Student: The trace theorems are identities between matrices. What assumption could I possibly drop from them?

Lecturer: The identities follow from the algebra and get no correction. The assumption sits in the step that turns a scattering probability into a trace: the two spin states of the target electron are taken to be equally populated. We will drop it for Compton scattering, and for that we need the identities with their signs.

Set ħ and the speed of light to 1, take the metric g = diag(1, −1, −1, −1), and write v̸ = γ^μ v_μ. A numerical superscript on γ is an index, and bold letters are three-vectors. The γ^μ are 4×4 matrices obeying v̸₁v̸₂ + v̸₂v̸₁ = 2v₁·v₂. The matrix γ₅ = iγ⁰γ¹γ²γ³ squares to 1 and anticommutes with each γ^μ.

Insert γ₅γ₅ into a trace and carry one γ₅ round it. Each γ^μ costs a sign, so the trace of an odd number of them vanishes. For an even number 2r, anticommute the first factor to the far end and bring it back by cyclicity:

tr(v̸₁…v̸₂ᵣ) = Σⱼ (−1)ʲ (v₁·vⱼ) tr(product without v̸₁ and v̸ⱼ),  j = 2, …, 2r.  (1)

This sum has 2r − 1 terms, so repeating it gives (2r − 1)!! terms in all. With tr 1 = 4,

tr(v̸₁v̸₂) = 4 v₁·v₂,  (2)

tr(v̸₁v̸₂v̸₃v̸₄) = 4[(v₁·v₂)(v₃·v₄) − (v₁·v₃)(v₂·v₄) + (v₁·v₄)(v₂·v₃)].  (3)

Student: And with a γ₅ inside? I don't trust that sign.

Lecturer: Since γ₅ contains four gamma matrices, its trace with an odd number of others vanishes. With none or two others, pick a γ^ν whose index does not occur among them, insert its square, ±1, and carry one factor round. It passes an odd number of anticommuting factors, so this trace vanishes too. With four others, a repeated index leads back to the case of two. The trace is therefore totally antisymmetric, and γ⁰γ¹γ²γ³ = −iγ₅ fixes it:

tr(v̸₁v̸₂v̸₃v̸₄γ₅) = −4i ε(v₁, v₂, v₃, v₄).  (4)

Here ε(…) is the Levi-Civita symbol, with ε⁰¹²³ = +1, contracted with the covariant components. It equals minus the determinant whose rows are the contravariant components.

Student: There is still no electron in any of this. Where do the populations enter?

Lecturer: Take an amplitude ū′Γu between electron states of mass m and momenta p and p′, normalised to ūu = 2m. Sum over the final spin with Σu′ū′ = p̸′ + m, and average over the initial spin:

⟨Σ|ū′Γu|²⟩ = tr[(p̸′ + m) Γ ρ Γ̄],  Γ̄ = γ⁰Γ†γ⁰.  (5)

The matrix ρ is the mean of uū, weighted with the populations. For equal weights, completeness gives ρ = ½(p̸ + m). That is where the assumption enters.

Now allow any weights, for an electron at rest: p = mt with t = (1, 0, 0, 0). Use the Dirac representation, in which γ⁰ = diag(1, −1) in 2×2 blocks and γⁱ has the Pauli matrix σᵢ at upper right and −σᵢ at lower left. Then ρ has one nonzero block, the upper left one, equal to m(1 + 𝛇·𝛔), where 𝛇 = ⟨𝛔⟩ is the spin polarisation. With S = (0, 𝛇) one finds γ₅S̸ = diag(𝛇·𝛔, −𝛇·𝛔), so

ρ = ½(p̸ + m) + ½R,  R = (p̸ + m)γ₅S̸.  (6)

Equation (5) is linear in ρ, so the first correction in 𝛇 is the whole dependence on 𝛇.

Student: But the Compton amplitude has up to three gamma matrices in Γ. That makes eight in the trace and 105 terms by your recursion, before any γ₅ appears.

Lecturer: So we shorten Γ first. The premises are a free electron at rest and lowest order in the fine-structure constant α. The photon has momentum k = ωn before and k′ = ω′n′ after scattering through the angle θ, with

n = (1, 0, 0, 1),  n′ = (1, s, 0, c),  s = sin θ,  c = cos θ.

Abbreviate w = 1 − c, Δ = ω − ω′ and q = k − k′ = p′ − p. The condition p′·p′ = m² gives

ω′ = ω/(1 + wω/m),  that is,  mΔ = wωω′.  (7)

Up to a phase, the two Feynman diagrams give the amplitude M = 4πα ū′Γu with

Γ = b̸(p̸ + k̸ + m)a̸/(2mω) − a̸(p̸ − k̸′ + m)b̸/(2mω′).

The incoming polarisation is a, and the outgoing one, b, is chosen real. Both are transverse and purely spatial, so their slashes anticommute with p̸. Then (p̸ + m)a̸u = a̸(m − p̸)u = 0, and likewise for b. We may therefore replace Γ by G/(2m), where

G(b, a) = b̸n̸a̸ + a̸n̸′b̸.

Take y = (0, 0, 1, 0) normal to the scattering plane, and e = (0, 1, 0, 0) and e′ = (0, c, 0, −s) in it. Insert the components, anticommute, and use γ¹γ²γ³ = −it̸γ₅. With N = n + n′ and L = N − 2wt, the four cases are

G(y, y) = N̸,  G(y, e) = −s y̸ + iw t̸γ₅,

G(e′, e) = L̸,  G(e′, y) = s y̸ + iw t̸γ₅.

An incoming photon of helicity λ = ±1 has a = (e + iλy)/√2. After removing a phase iλ in the case b = y, both outgoing polarisations give the same form:

G = (V̸ + iλs y̸ + ηλw t̸γ₅)/√2.  (8)

For b = y put V = N and η = +1; for b = e′ put V = L and η = −1. In Ḡ = γ⁰G†γ⁰ the middle term changes sign. The two-body phase space gives dσ/dΩ = (ω′/ω)²⟨Σ|M|²⟩/(8πm)², so, summed over b,

dσ/dΩ = (α²/2m²)(ω′/ω)² Φ,  Φ = (1/8m²) Σ tr[(p̸′ + m) G ρ Ḡ].  (9)

Every trace that survives now follows from (2), (3) and (4).

Student: Show me that it gives the equal-population answer before you correct it.

Lecturer: Put ρ = ½(p̸ + m) and call the result Φ₀. The two cross terms between V̸ and y̸ cancel, because their traces are equal and their coefficients opposite. The cross terms with t̸γ₅ vanish by (4), since p and t are parallel. Using p·p′ − m² = mΔ, equations (2) and (3) give

tr[(p̸′ + m)V̸(p̸ + m)V̸] = 4m(2V⁰ p′·V − Δ V·V).

The other two squared terms give 4mΔs² and 4mΔw², and s² + w² = 2w. The products we need are

N⁰ = 2,  p′·N = 2m + wΔ,  N·N = 2w,

L⁰ = 2c,  p′·L = 2mc − wΔ,  L·L = 4w² − 6w.

Summing over V = N and L,

Φ₀ = (1/8m) Σ (2V⁰ p′·V − Δ V·V + 2wΔ) = 1 + c² + wΔ/m.  (10)

By (7) this equals ω/ω′ + ω′/ω − sin²θ, which makes (9) the Klein–Nishina formula. The helicity has dropped out.

Student: Then I doubt that R can change anything. It carries a γ₅, the trace (4) is imaginary, and a cross section is real.

Lecturer: Look at (8). Circular polarisation supplies a second factor i, and the amplitude has a γ₅ of its own. For real vectors U and X, discard the odd traces and use (4):

tr[(p̸′ + m) U̸ R X̸] = −4im[ε(p′, U, S, X) + ε(U, p, S, X)] = −4im ε(q, U, S, X).  (11)

When the γ₅ of the amplitude meets the one in R, use γ₅R = (m − p̸)S̸ instead. Then (3), with t·S = 0, gives

tr[(p̸′ + m) t̸γ₅ R X̸] = 4m(Δ S·X − X⁰ q·S),  (12)

and exchanging t̸γ₅ with X̸ gives the same value.

Now go through the terms of (8). Each of the three squared terms has a repeated vector in ε and vanishes. The two cross terms between y̸ and t̸γ₅ cancel, because (12) is symmetric under the exchange while their coefficients are opposite. The cross terms between y̸ and V̸ also have opposite coefficients, but (11) is antisymmetric, so they add to the real quantity 8mλs ε(q, y, S, V). Those between t̸γ₅ and V̸ add to 8mληw(Δ S·V − V⁰ q·S).

Include the ½ from (6) and the ½ from the normalisation of (8), and sum over b. Since N − L = 2wt and q·S = −𝐪·𝛇, the correction to Φ is

Φ₁ = (λ/4m)[s ε(q, y, S, N + L) + 2w² 𝐪·𝛇].  (13)

Student: That still has an ε in it. I want something I can evaluate.

Lecturer: The vector N + L has time component 2(1 + c) and spatial part 2(𝐧 + 𝐧′). Expanding the determinant along its time column gives

ε(q, y, S, N + L) = 2𝛇·(𝐝 × 𝐲),

𝐝 = (1 + c)𝐪 − Δ(𝐧 + 𝐧′) = (cω + ω′)𝐧 − (ω + cω′)𝐧′.

From the components, s 𝐧 × 𝐲 = c𝐧 − 𝐧′ and s 𝐧′ × 𝐲 = 𝐧 − c𝐧′. Hence s 𝐝 × 𝐲 = −s²(𝐤 + 𝐤′), and the bracket in (13) is 2𝛇·[w²(𝐤 − 𝐤′) − s²(𝐤 + 𝐤′)]. With s² = w(1 + c) we obtain

Φ = Φ₀ + Φ₁,  Φ₁ = −λ(1 − cos θ) 𝛇·(𝐤 cos θ + 𝐤′)/m.  (14)

That is the correction. For an incoherent mixture of the two helicities, replace λ by its mean. An unpolarised beam therefore gives the Klein–Nishina result whatever the spin populations are.

Student: So the whole correction comes from the γ₅ theorem?

Lecturer: No. The first term of (13) comes from (4), and the second from the ordinary four-gamma trace (3). In backscattering s = 0, and the second term is all that remains.

To measure the size, let the polarisation lie along the beam, 𝛇 = ζ𝐧. Define the asymmetry A as the cross section for λ = +1 minus that for λ = −1, divided by their sum. It is also the fractional correction Φ₁/Φ₀ for λ = +1:

A = −ζ c(1 − c)(ω + ω′)/(mΦ₀).  (15)

For positive ζ it is negative in the forward hemisphere, passes through zero at θ = π/2 and is positive behind. To first order in ω/m it is −2ζ(ω/m)c(1 − c)/(1 + c²). At θ = π, equation (7) reduces (15) to A = ζ(ω² − ω′²)/(ω² + ω′²).

The negative dip in the forward hemisphere is shallow compared with the rise behind, as you see in the plot of A/ζ against θ for 60 keV photons on a free electron at rest. The full result (15) is largest in backscattering, where it reaches 0.208. The first-order form changes sign at the same angle, θ = π/2, but overshoots at θ = π, giving 2ω/m = 0.235.

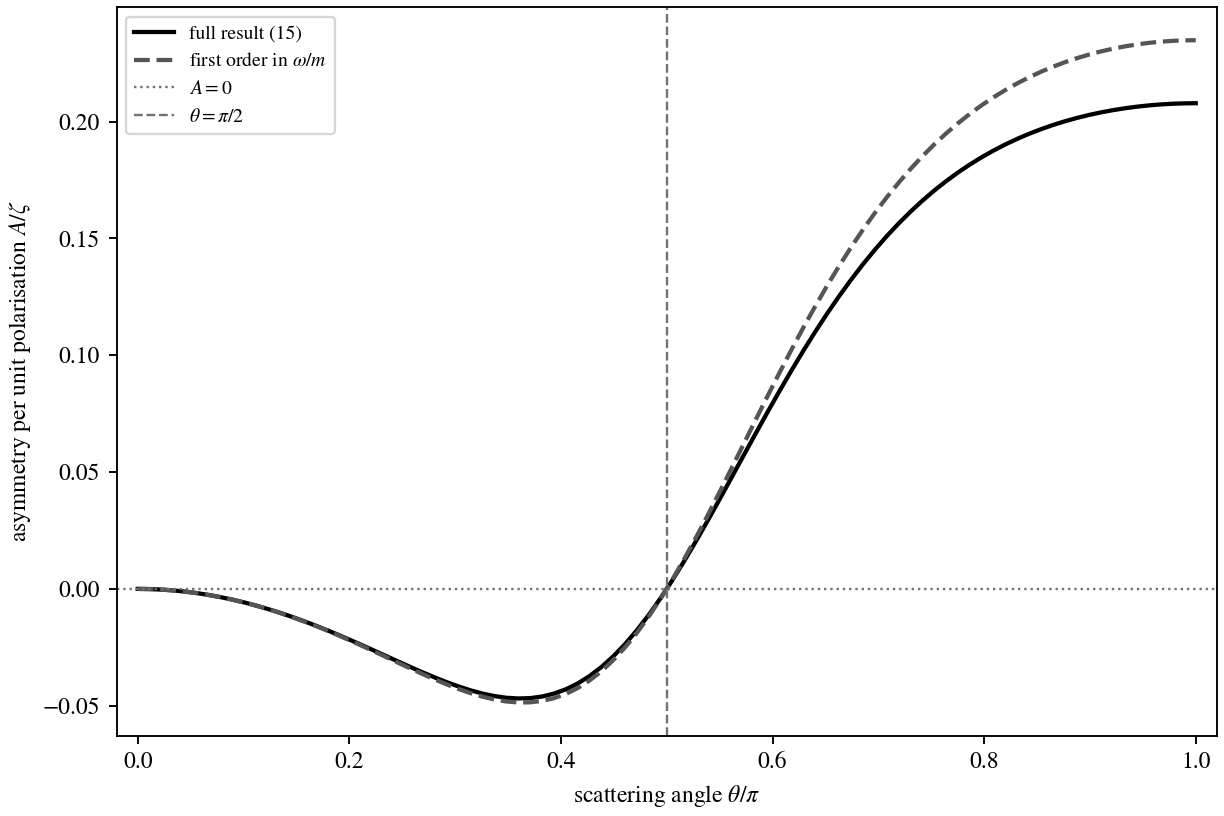

Student: For 60 keV photons ω/m is 0.117. Surely this is smaller than the recoil term wΔ/m that we already kept?

Lecturer: By (7) the recoil term is w²ωω′/m², which is second order in the photon energy, while Φ₁ is first order. In backscattering at this energy the recoil term makes up 2.18% of Φ₀. For a fully polarised electron the spin term is larger, 20.8% of Φ₀.

Student: But my target is beryllium, and its four electrons per atom can pair off. Where would a polarisation come from?

Lecturer: If they are all paired, ζ = 0 and the correction vanishes. To get a nonzero value, apply a field B = 10 T and take a model of the metal. Assume that 2 electrons per atom form a free-electron gas at zero temperature, with an assumed Fermi energy E_F = 15 eV, and that the others stay paired in a closed shell. Let the field couple to the spins alone, with a moment of one Bohr magneton μ_B.

The electron's moment is opposite to its spin, so a field pointing against the beam favours spin along the beam. The two populations are proportional to (E_F ± μ_B B)^(3/2); the Fermi level does not shift at first order, because the two changes cancel in the sum. To first order the gas has polarisation 3μ_B B/(2E_F). Averaging over all the electrons, of which a fraction f = 2/4 is in the gas,

ζ = 3fμ_B B/(2E_F).  (16)

With μ_B B = 0.579 meV this is ζ = 2.89 × 10⁻⁵.

Student: Your electrons move in the gas, yet they sit still in the trace.

Lecturer: Those are two separate premises of the model. The gas fixes the spin populations. The scattering is taken to be that of independent free electrons at rest, with the field absent from the amplitude. Because (14) is linear in 𝛇, the mean polarisation (16) is then all we need. The column A/ζ below belongs to a free electron at 60 keV; the last column depends on the assumed gas and is a result of the model, not a measured property of beryllium.

θ | ω′ (keV) | Φ₀ | A/ζ | A
π/6 | 59.1 | 1.75 | −0.0154 | −4.47 × 10⁻⁷
π/3 | 56.7 | 1.25 | −0.0455 | −1.32 × 10⁻⁶
2π/3 | 51.0 | 1.28 | 0.128 | 3.69 × 10⁻⁶
5π/6 | 49.2 | 1.79 | 0.193 | 5.59 × 10⁻⁶
π | 48.6 | 2.04 | 0.208 | 6.02 × 10⁻⁶

In the model, then, the spin term in backscattering is smaller than the recoil term by a factor of 3600.

Student: The sign changes with angle. Does the correction cancel in the total cross section?

Lecturer: At 60 keV it does not. At lowest order in ω/m, integrate over c from −1 to 1. The function −2c(1 − c) gives 4/3 and 1 + c² gives 8/3, so the total cross section changes by the fraction λζω/(2m), here 0.0587 λζ. Keeping the full dependence on ω and integrating (9) numerically with (10) and (14) gives 0.0416 λζ. For the beryllium model with λ = +1, dropping the assumption of equal populations thus raises the total cross section by a fraction 1.20 × 10⁻⁶ and the backscattering cross section by a fraction 6.02 × 10⁻⁶.